Minimum noise factor of the intrinsic MOSFET

The noise factor F of an amplifier is the spectral density of its total output noise divided by the part due to the thermal noise of the generator that drives it. F depends on the generator admittance, and its least value at a given frequency is F_min. For a MOSFET, F_min follows from the currents that each noisy slice of the channel induces in the gate and the drain. At each line marked "Predict", settle on an answer before reading on.

Premises and conventions

1. The transistor has an n-type channel of length L and width W, and an oxide capacitance C_ox per unit area. Source and body are grounded, the gate is the input, and the output is the short-circuit signal current at the drain. The device is intrinsic: it has no series resistance, no overlap or junction capacitance and no gate leakage.

2. The channel is strongly inverted and obeys the gradual-channel approximation. At distance x from the source, the electron charge per unit area is −C_ox u, where u = V_GS − V_t − V(x) and V(x) is the channel potential. The threshold V_t and the body charge are constant, so the gate balances every change of channel charge.

3. Electrons drift with constant mobility μ. At the source, u equals the overdrive U = V_GS − V_t. The device is saturated, which is modelled by u = 0 at x = L, with L independent of the drain voltage.

4. Each slice of the channel obeys Nyquist's theorem: in parallel with it flows a noise current whose one-sided spectral density is 4kT times its conductance, k being Boltzmann's constant. Different slices are uncorrelated, and the device has no other noise. Channel and generator have the same temperature T.

5. Signals and noise are small enough for the equations to be linearised. Phasors vary as exp(jωt), an asterisk denotes the complex conjugate, and gate and drain currents count positive into the device.

6. With transconductance g_m, gate-source capacitance C_gs and ω_T = g_m/C_gs, the ratio Ω = ω/ω_T is much less than 1. Steps 1 to 5 treat the channel quasi-statically: it takes its steady-state profile at each instant, and the gate current is the time derivative of the gate charge. Step 6 shows that this gives F_min correctly to first order in Ω.

Step 1. The operating point

Put ξ = x/L, β = μC_ox W/L and C₀ = WLC_ox. The drift current, counted from drain to source, is I = μWC_ox u dV/dx. Since dV/dx = −du/dx,

I = −(β/2) d(u²)/dξ.   (1)

Predict: in the steady state, is it u or u² that falls linearly along the channel?

The steady current is the same at every ξ, so by (1) u² falls linearly, from U² to 0. Hence

u = Us, with s = √(1 − ξ), and I_D = βU²/2.   (2)

Because dξ = −2s ds, an integral of f over the channel becomes ∫₀¹ 2s f ds. The gate charge that balances the electrons is therefore C₀U ∫₀¹ 2s² ds = (2/3)C₀U. Differentiating the current and this charge with respect to V_GS gives

g_m = βU,   C_gs = (2/3)C₀,   ω_T = 3μU/(2L²).   (3)

Neither the current nor the charge depends on the drain voltage, so the model has no output conductance and no gate-drain capacitance.

Step 2. The noise of one slice

Hold the terminal voltages fixed. Take a thin slice of width Δξ at ξ₀, where s = s₀, and let its noise current be η, counted from drain to source. The slice has conductance βUs₀/Δξ = g_m s₀/Δξ. By premise 4 the product a = ηΔξ has the spectral density

S_a = 4kT g_m s₀ Δξ.   (4)

Let the noise change u by u₁, and write w = uu₁ for the resulting change of u²/2. Linearising (1) and adding the noise current gives the current fluctuation

i = −β dw/dξ + η(ξ),   (5)

where η(ξ) equals η inside the slice and zero outside. The fixed terminal voltages make w = 0 at both ends.

Predict: for a given a, does the drain current depend on where the slice lies?

It does not. In a quasi-static channel i is uniform and equals the drain noise current i_d. Integrating (5) from 0 to 1 removes the term in w and leaves

i_d = a.   (6)

Outside the slice, (5) now gives dw/dξ = −a/β. With the end conditions,

w = −aξ/β for ξ < ξ₀,
w = a(1 − ξ)/β for ξ > ξ₀.

Predict: a positive a depletes the source side of electrons and enriches the drain side. Is there a position at which the gate charge stays unchanged?

The change of gate charge is q = C₀ ∫₀¹ u₁ dξ, with u₁ = w/(Us). Write βw/a as −ξ over the whole channel plus 1 beyond the slice. The integral of ξ/s over the whole channel is ∫₀¹ 2(1 − s²) ds = 4/3, and the integral of 1/s from ξ₀ to 1 is 2s₀. Thus

q = (C₀a/g_m)(2s₀ − 4/3).

By (3), C₀/g_m = 3/(2ω_T), so the gate noise current jωq is

i_g = jΩ(3s₀ − 2)a.   (7)

It vanishes for s₀ = 2/3, that is at ξ₀ = 5/9, and has opposite signs on the two sides of that point.

Step 3. Adding the slices

Predict: one slice drives both terminals with the same random quantity a. Are the total gate and drain noise currents then fully correlated?

The slices are uncorrelated, so their spectral densities add. By (4) each carries the weight 4kT g_m s Δξ. Define the weighted integral

⟨f⟩ = ∫₀¹ 2s² f ds, so that ⟨1⟩ = 2/3, ⟨s⟩ = 1/2, ⟨s²⟩ = 2/5.

Then ⟨3s − 2⟩ = 3/2 − 4/3 = 1/6 and ⟨(3s − 2)²⟩ = 18/5 − 6 + 8/3 = 4/15. Let S_d and S_g be the densities of i_d and i_g, and S_gd the cross density formed from i_g i_d*. Equations (6) and (7) give

S_d = 4kT g_m (2/3),
S_g = 4kT g_m (4/15)Ω²,
S_gd = 4kT g_m (1/6)jΩ.   (8)

The drain noise factor γ, the gate noise factor δ and the correlation coefficient c are defined by

S_d = 4kTγg_m,   S_g = 4kTδω²C_gs²/(5g_m),   S_gd = c√(S_g S_d).

Since ω²C_gs²/g_m = g_mΩ², comparison with (8) yields

γ = 2/3,   δ = 4/3,   c = j√(5/32).   (9)

The correlation is partial, |c| ≈ 0.395, because the ratio i_g/i_d differs from slice to slice. It is imaginary because the gate current is the time derivative of a charge.

Step 4. The noise factor for any generator

Represent the generator by a current i_s in parallel with an admittance Y = G + jB, with G > 0. Its thermal noise has density 4kTG and is uncorrelated with that of the transistor. If v is the gate signal voltage, the gate node and the output obey

i_s = (Y + jωC_gs)v + i_g,
i_out = g_m v + i_d.

Predict: what single current, added to i_s, would produce the same output as i_g and i_d together?

Eliminating v gives i_out = g_m(i_s + i_n)/(Y + jωC_gs), where

i_n = (Y + jωC_gs)i_d/g_m − i_g.   (10)

The same factor carries i_s and i_n to the output, so F = 1 + S_n/(4kTG), with S_n the density of i_n.

Introduce y = Y/g_m = g + jb and z = y + jΩ. Then i_n = z i_d − i_g and

S_n = |z|²S_d + S_g − 2 Re(z* S_gd).

The cross density is S_gd = 4kT g_m j|c|Ω√(γδ/5). Because it is imaginary, the last term picks out the imaginary part of z, which is b + Ω. Dividing by 4kTG = 4kT g_m g gives

F = 1 + [γg² + γ(b + Ω)² − 2|c|Ω√(γδ/5)(b + Ω) + δΩ²/5]/g.   (11)

Step 5. The best generator

Predict: is the best susceptance the one that tunes out C_gs, namely b = −Ω?

It is not, because the correlation adds a term linear in b + Ω. Completing the square turns the two terms that contain b into γ(b − b_opt)² − |c|²δΩ²/5, where

b_opt = −Ω[1 − |c|√(δ/(5γ))] = −(3/4)Ω.   (12)

The last form uses |c|²δ/(5γ) = (5/32)(2/5) = 1/16. The best generator is thus inductive and cancels three quarters of the gate susceptance. Equation (11) becomes

F = 1 + γg + [γ(b − b_opt)² + δ(1 − |c|²)Ω²/5]/g.   (13)

Predict: at b = b_opt, one term of (13) grows as g and another falls as 1/g. How do they compare at the minimum?

Their product is independent of g. By the inequality of arithmetic and geometric means, their sum is least when they are equal, and it is then twice the square root of the product. Therefore

g_opt = Ω√[δ(1 − |c|²)/(5γ)] = (3/4)√(3/5) Ω,   (14)

F_min = 1 + 2√[γδ(1 − |c|²)/5] Ω.   (15)

From (9), γδ(1 − |c|²) = (8/9)(27/32) = 3/4. Under premises 1 to 6 the result is

F_min = 1 + 2√(3/20) ω/ω_T ≈ 1 + 0.775 ω/ω_T.   (16)

Since g_mΩ = ωC_gs, the admittance that achieves it is

Y_opt = G_opt + jB_opt = (3/4)ωC_gs[√(3/5) − j].

By (14), the term of (13) that contains δ equals γg_opt²/g, and F_min − 1 = 2γg_opt. Subtracting, and writing y_opt = Y_opt/g_m, gives the cost of any other generator:

F = F_min + (γ/g)|y − y_opt|².   (17)

Predict: does a wider transistor at the same overdrive have a lower F_min?

No. By (3), ω_T does not contain W, and F_min − 1 is proportional to ωL²/(μU). The width scales Y_opt and leaves F_min unchanged.

Step 6. The order of the result

Predict: if the time needed to charge the channel is included, at what power of Ω can (16) change?

Drop the quasi-static premise and use charge conservation, C₀ ∂u/∂t = −∂I/∂ξ. Its linearised form is di/dξ = −jωC₀w/(Us). With (3) and (5), and primes for derivatives in ξ, the equation outside the slice is

w″ = (3/2)jΩw/s.   (18)

The current i_n is minus the generator current that cancels the slice's output. When the output is cancelled, w and w′ vanish at the drain, so w = 0 between slice and drain. Across the thin slice i is continuous, and by (5) w rises by a/β. On the source side, then, w = −(a/β)φ, where φ solves (18) with φ(ξ₀) = 1 and φ′(ξ₀) = 0.

At the source end w = Uv, so v = −aφ(0)/g_m. With no drain signal current, the gate current equals i(0) = aφ′(0). The cancelling generator current is Yv + i(0), and hence

i_n = a[yφ(0) − φ′(0)].

Integrating (18) repeatedly from ξ₀, starting with φ = 1, generates a power series in Ω, which converges because 1/s is integrable. The integral of 1/s from 0 to ξ₀ is 2(1 − s₀), so

φ(0) = 1 + O(Ω),   −φ′(0) = 3jΩ(1 − s₀) + O(Ω²).

Adding the slices as in Step 3 gives F = 1 + [P|y|² + 2 Re(yM) + Q]/g, with

P = ⟨|φ(0)|²⟩ = 2/3 + O(Ω),
M = −⟨φ(0)φ′(0)*⟩ = −jΩ/2 + O(Ω²),
Q = ⟨|φ′(0)|²⟩ = (3/5)Ω² + O(Ω³).

Completing the square in b and balancing the terms in g and 1/g, as in Step 5, gives

F_min = 1 + 2 Re M + 2√[PQ − (Im M)²] = 1 + 2√(2/5 − 1/4) Ω + O(Ω²).

Since 2/5 − 1/4 = 3/20, the first-order term is that of (16), and the charging of the channel leaves a remainder of order Ω².

Numerical illustration: a 0.35 µm amplifier at 433 MHz

Take a model transistor that obeys the premises, with L = 0.35 µm, operated at 433 MHz. Its assumed parameters are W = 200 µm, C_ox = 5 fF/µm², μ = 300 cm²/(V s) and U = 0.25 V, and the results below belong to this model.

Equations (2) and (3) give I_D = 2.68 mA, g_m = 21.4 mS and C_gs = 233 fF. Then ω_T/(2π) = 14.6 GHz and Ω = 0.0296, which satisfies premise 6. Equation (16) gives

F_min = 1.023,

or a noise figure 10 log₁₀ F_min of 0.099 dB. The optimum generator has G_opt = 0.369 mS and B_opt = −0.476 mS. This is a resistance of 2.71 kΩ in parallel with an inductance of 772 nH.

Predict: will a 50 Ω generator connected directly to the gate come close to F_min?

It has b = 0 and g = 0.933, against g_opt = 0.0172, so the drain-noise term γg dominates the excess noise in (13). Equation (17) gives F = 1.62, or 2.10 dB, and F − 1 is 27 times its minimum. A lossless network that transforms the 50 Ω into Y_opt adds no noise, and by Nyquist's theorem it presents the gate with a noise current of density 4kTG_opt. It therefore lowers the noise figure of the model amplifier from 2.10 dB to 0.099 dB.

The plot below shows F − 1 from (13) against the generator resistance 1/G for the model transistor at 433 MHz, with B = 0 and with B = B_opt. Near 50 Ω the drain-noise term γg dominates and the two curves nearly coincide, while at large resistance the term in 1/g makes both rise again. Only the inductive generator reaches F_min − 1 = 0.0229, at 1/G = 2.71 kΩ; a purely resistive one gets no lower than F − 1 = 0.0375.

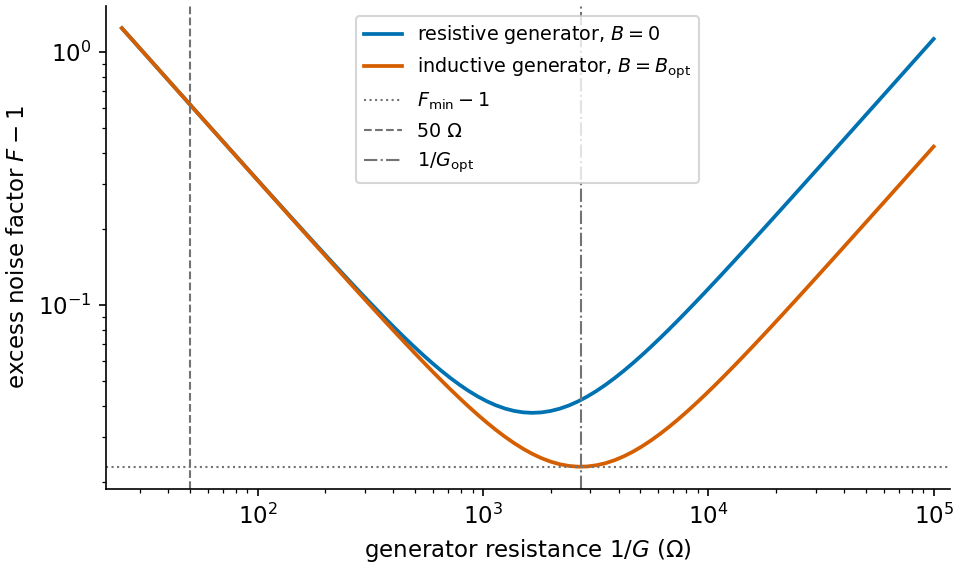

